# Peak crosstalk glitch on a held victim

I consider one quiet bit of a copper bus, the victim, lying between two neighbours that switch. Its driver holds it at a logic level while the neighbours push charge onto it through the coupling capacitances. I want the largest excursion of the victim from its level, two simple ceilings on it, and the holding resistance that keeps it within a budget.

## Premises and conventions

1. Each line is an equipotential, so the victim is a single circuit node. I write $v(t)$ for its potential minus its quiet level. The quiet level may be logic low or logic high.
2. The victim's driver is a linear resistor $R$ to an ideal rail at the quiet level. The current $v/R$ leaves the node through it.
3. Neighbour $k$ ($k=1,2$) couples to the victim through $C_k$. I write $u_k(t)$ for the change of its potential since before the switching. The $u_k$ are prescribed functions of time, unaffected by $v$.
4. $C_g$ collects the capacitance from the victim to all conductors at fixed potential, including the input of the receiving gate.
5. $R$, $C_1$, $C_2$ and $C_g$ are positive constants, and no other currents reach the node.
6. For $t\le 0$ everything is at rest, so $v=0$ and $u_k=0$.

In the base case both neighbours make the same linear ramp, of height $V>0$ and duration $T>0$:

$$
u(t)=\begin{cases}Vt/T, & 0\le t\le T,\\ V, & t>T.\end{cases}
$$

A falling edge reverses the sign of $u$. The circuit is linear, so it reverses the sign of $v$ and leaves the size of the excursion unchanged.

## Node equation

The current leaving the victim through a capacitor is the capacitance times the rate of change of the voltage across it. Constant voltages drop out of that rate, which is why I can work with deviations. Kirchhoff's current law gives

$$
C_g\frac{dv}{dt}+\sum_{k=1}^{2}C_k\left(\frac{dv}{dt}-\frac{du_k}{dt}\right)+\frac{v}{R}=0 .
$$

I define the total coupling, the total capacitance and the weighted mean of the neighbours' waveforms:

$$
C_c=C_1+C_2,\qquad C=C_c+C_g,\qquad U(t)=\frac{C_1u_1(t)+C_2u_2(t)}{C_c}.
$$

The node equation becomes $C\,\dot v+v/R=C_c\,\dot U$. Dividing by $C$, I get

$$
\dot v+\frac{v}{\tau}=\kappa\,\dot U,\qquad \tau=RC,\qquad \kappa=\frac{C_c}{C}.
$$

The two neighbours therefore act as one aggressor with coupling $C_c$ and waveform $U$. Three switching patterns follow from the definition of $U$:

- Both neighbours make the ramp together: $U=u$.
- Neighbour 1 makes the ramp and neighbour 2 stays fixed: $U=(C_1/C_c)\,u$. The coupling to the fixed neighbour still counts in $C$.
- The neighbours make opposite ramps and $C_1=C_2$: $U=0$, and the victim does not move.

## Solution for the ramp

I multiply the equation by $e^{t/\tau}$, which turns its left side into a total derivative:

$$
\frac{d}{dt}\left(v\,e^{t/\tau}\right)=\kappa\,\dot U\,e^{t/\tau}.
$$

Integrating from $0$ to $t$ with $v(0)=0$ gives

$$
v(t)=\kappa\int_0^t \dot U(s)\,e^{-(t-s)/\tau}\,ds .
$$

This holds for every continuous, piecewise differentiable $U$ with bounded slope. The integrand is then bounded, so $v$ is continuous, including at the corners of the ramp.

For the base case $\dot U=V/T$ during the ramp. Hence, for $0\le t\le T$,

$$
v(t)=\frac{\kappa V}{T}\int_0^t e^{-(t-s)/\tau}ds=\frac{\kappa V\tau}{T}\left(1-e^{-t/\tau}\right).
$$

The prefactor simplifies because $\kappa\tau=(C_c/C)\,RC=RC_c$:

$$
v(t)=V\,\frac{RC_c}{T}\left(1-e^{-t/\tau}\right),\qquad 0\le t\le T .
$$

After the ramp $\dot U=0$, and the equation reduces to $\dot v=-v/\tau$. Continuity at $t=T$ fixes the solution:

$$
v(t)=v(T)\,e^{-(t-T)/\tau},\qquad t\ge T .
$$

## The peak

During the ramp $\dot v=(\kappa V/T)\,e^{-t/\tau}>0$, so $v$ rises. After the ramp $v$ is positive and falls. The maximum therefore lies at the end of the ramp, $t=T$, and its value is

$$
\boxed{\,v_{\rm pk}=V\,\frac{RC_c}{T}\left[1-\exp\left(-\frac{T}{R(C_c+C_g)}\right)\right]\,}
$$

With $x=T/\tau$ this reads

$$
v_{\rm pk}=\kappa V f(x),\qquad f(x)=\frac{1-e^{-x}}{x}=\int_0^1 e^{-xs}\,ds .
$$

For each $s$ in $(0,1]$ the integrand falls as $x$ grows, so $f$ is strictly decreasing. It tends to 1 as $x\to0$ and to 0 as $x\to\infty$. At fixed capacitances, a slower ramp lowers the peak and a larger holding resistance raises it.

## Two ceilings and how tight they are

For $x>0$ the integral $1-e^{-x}=\int_0^x e^{-s}ds$ has an integrand below 1 for $s>0$, so $1-e^{-x}<x$. Also $1-e^{-x}<1$, because $e^{-x}>0$. Inserting these two inequalities in turn gives

$$
v_{\rm pk}<A=V\frac{C_c}{C_c+C_g},\qquad v_{\rm pk}<B=V\frac{RC_c}{T}.
$$

$A$ is the capacitive-divider ceiling. The peak approaches it as $T\to0$, when the resistor has no time to remove charge. $B$ is the slew ceiling. It is the voltage at which the resistor carries the whole coupling current $C_cV/T$, and $v_{\rm pk}/B\to1$ as $T\to\infty$.

The ceilings are related by $B=A/x$, so $A$ is the lower one for $x<1$ and $B$ is the lower one for $x>1$. I compare the peak with the lower ceiling in each range:

- For $x\le1$, $v_{\rm pk}/A=f(x)$. This decreases with $x$ and is smallest at $x=1$, where it equals $1-1/e$.
- For $x\ge1$, $v_{\rm pk}/B=1-e^{-x}$. This increases with $x$ and is smallest at $x=1$, where it again equals $1-1/e$.

Together these give a two-sided estimate:

$$
\left(1-\frac1e\right)\min(A,B)\le v_{\rm pk}<\min(A,B),
$$

with equality on the left at $T=\tau$.

## A charge check

I integrate $C\dot v+v/R=C_c\dot U$ over all times. The victim starts and ends at $v=0$, so the first term contributes nothing. The aggressor rises by $V$ in total, hence

$$
\int_0^\infty v\,dt=RC_cV .
$$

The explicit solution must give the same area. The ramp part contributes $B\left[T-\tau(1-e^{-x})\right]$ and the decay contributes $\tau v_{\rm pk}=\tau B(1-e^{-x})$. Their sum is $BT=RC_cV$, as required. Changing the ramp duration changes the height of the glitch and leaves its area fixed.

## Other edge shapes and skewed neighbours

I now let the neighbours have different edges. Each $u_k$ is continuous and piecewise differentiable, rises by at most $V$, has slope between $0$ and $V/T$, and stops changing after a finite time. Since $U$ is a weighted mean with positive weights adding to 1, it has the same properties.

At a chosen time $t>0$ I count backwards with $a=t-s$ and put $g(a)=\dot U(t-a)$, which vanishes for $a>t$. Then

$$
v(t)=\kappa\int_0^\infty g(a)\,e^{-a/\tau}da,\qquad 0\le g\le\frac VT,\qquad \int_0^\infty g\,da\le V .
$$

The peak of the base case is $v_{\rm pk}=\kappa\int_0^T (V/T)\,e^{-a/\tau}da$. I subtract:

$$
\frac{v_{\rm pk}-v(t)}{\kappa}=\int_0^T\left(\frac VT-g\right)e^{-a/\tau}da-\int_T^\infty g\,e^{-a/\tau}da .
$$

In the first integral the bracket is nonnegative and the exponential is at least $e^{-T/\tau}$. In the second, $g$ is nonnegative and the exponential is at most $e^{-T/\tau}$. Therefore

$$
\frac{v_{\rm pk}-v(t)}{\kappa}\ge e^{-T/\tau}\left[V-\int_0^\infty g\,da\right]\ge0 .
$$

So $v(t)\le v_{\rm pk}$ at every time. Among all edges with total rise at most $V$ and slope between $0$ and $V/T$, two simultaneous linear ramps of height $V$ and duration $T$ give the highest glitch.

One skewed case follows at once. Let $C_1=C_2$, and let neighbour 2 start its ramp when neighbour 1 ends its own. Then $\dot U=V/(2T)$ from $t=0$ to $t=2T$, so $U$ is a single ramp of height $V$ and duration $2T$. Replacing $T$ by $2T$ in the boxed result gives

$$
v_{\rm skew}=V\frac{RC_c}{2T}\left(1-e^{-2x}\right)=v_{\rm pk}\,\frac{1+e^{-x}}{2},
$$

where the last step uses $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$.

## Holding resistance for a glitch budget

Let $V_n>0$ be the largest allowed excursion. If $V_n\ge\kappa V$, the divider ceiling guarantees the budget for every $R$. If $V_n<\kappa V$, I set $\eta=V_n/(\kappa V)$, which lies between 0 and 1, and solve $f(y)=\eta$ for $y=T/(RC)$. A unique solution exists because $f$ falls continuously from 1 to 0.

The equation $1-e^{-y}=\eta y$ rearranges to $y-1/\eta=-e^{-y}/\eta$. Multiplying by $e^{\,y-1/\eta}$ gives

$$
\left(y-\frac1\eta\right)e^{\,y-1/\eta}=-\frac1\eta\,e^{-1/\eta}.
$$

This has the form $we^w=z$, with $w=y-1/\eta$. One root is $w=-1/\eta<-1$, which means $y=0$ and is not a solution of $f(y)=\eta$. The other root lies on the principal branch $W_0$ of the Lambert function, whose values are at least $-1$. Hence

$$
y=\frac1\eta+W_0\left(-\frac1\eta e^{-1/\eta}\right),\qquad R_{\max}=\frac{T}{Cy}.
$$

Since the peak rises with $R$, the budget is met for $R\le R_{\max}$. The slew ceiling supplies a simpler sufficient choice: at $R_s=V_nT/(VC_c)$ the ceiling $B$ equals $V_n$, so the peak lies below $V_n$.

## Numerical illustration: a bus bit between two rising neighbours

I take a model copper bus. Premise 1 makes the lines equipotentials, so no property of copper enters the formulas. The victim runs beside its neighbours for 100 µm. Both neighbours rise together by $V=$ 0.8 V in $T=$ 40 ps.

The electrical parameters are assumed: a coupling of 0.08 fF/µm to each neighbour, a ground capacitance of 0.06 fF/µm, a receiver input of 2 fF, and a holding resistance of 1000 Ω. The assumed glitch budget is $V_n=$ 0.2 V.

The two neighbours together give $C_c=$ 16 fF. The ground part is $C_g=$ 8 fF, the line's share plus the receiver input. With $C=$ 24 fF the time constant is $\tau=$ 24 ps, so $x=T/\tau=$ 1.67. The formulas then give:

| Quantity | Value |
|---|---|
| Divider ceiling $A$ | 0.533 V |
| Slew ceiling $B$ | 0.320 V |
| Peak, both neighbours together | 0.260 V |
| Peak, one neighbour after the other | 0.154 V |
| Peak, one neighbour switching, the other fixed | 0.130 V |
| Glitch area $RC_cV$ | 12.8 V ps |

The slew ceiling is the lower of the two, and the simultaneous peak lies below it but above the budget. The driver must therefore hold the victim more firmly. The budget requires $R\le R_{\max}=$ 685 Ω, while the slew ceiling gives the sufficient value $R_s=$ 625 Ω. These values belong to the model bus with the assumed parameters.

The peak follows the slew ceiling $B$ at small holding resistance, then bends away below it as $R$ grows and stays under the divider ceiling $A$. The peak and both ceilings are plotted against $R$ for neighbours rising together, with $V=$ 0.8 V, $T=$ 40 ps, $C_c=$ 16 fF and $C_g=$ 8 fF held fixed. The peak meets the budget $V_n=$ 0.2 V at $R_{\max}$, while the two ceilings cross further right, at $R=T/C=$ 1667 Ω.

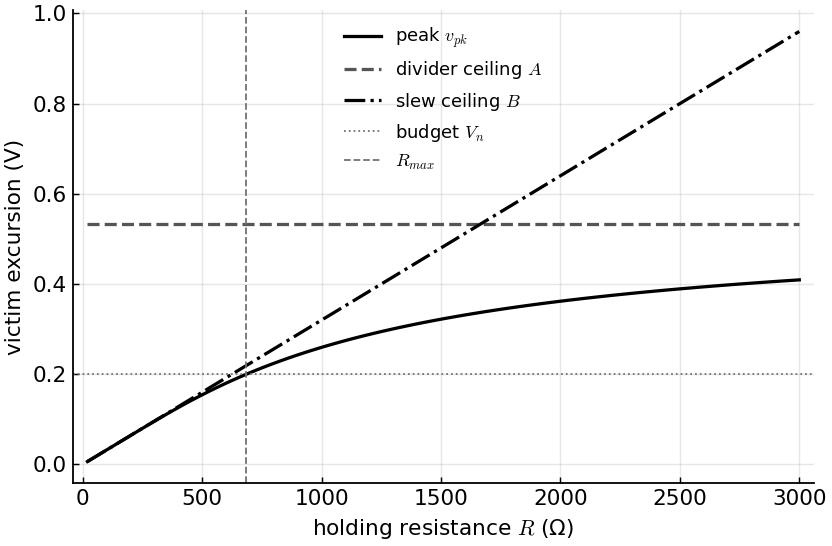

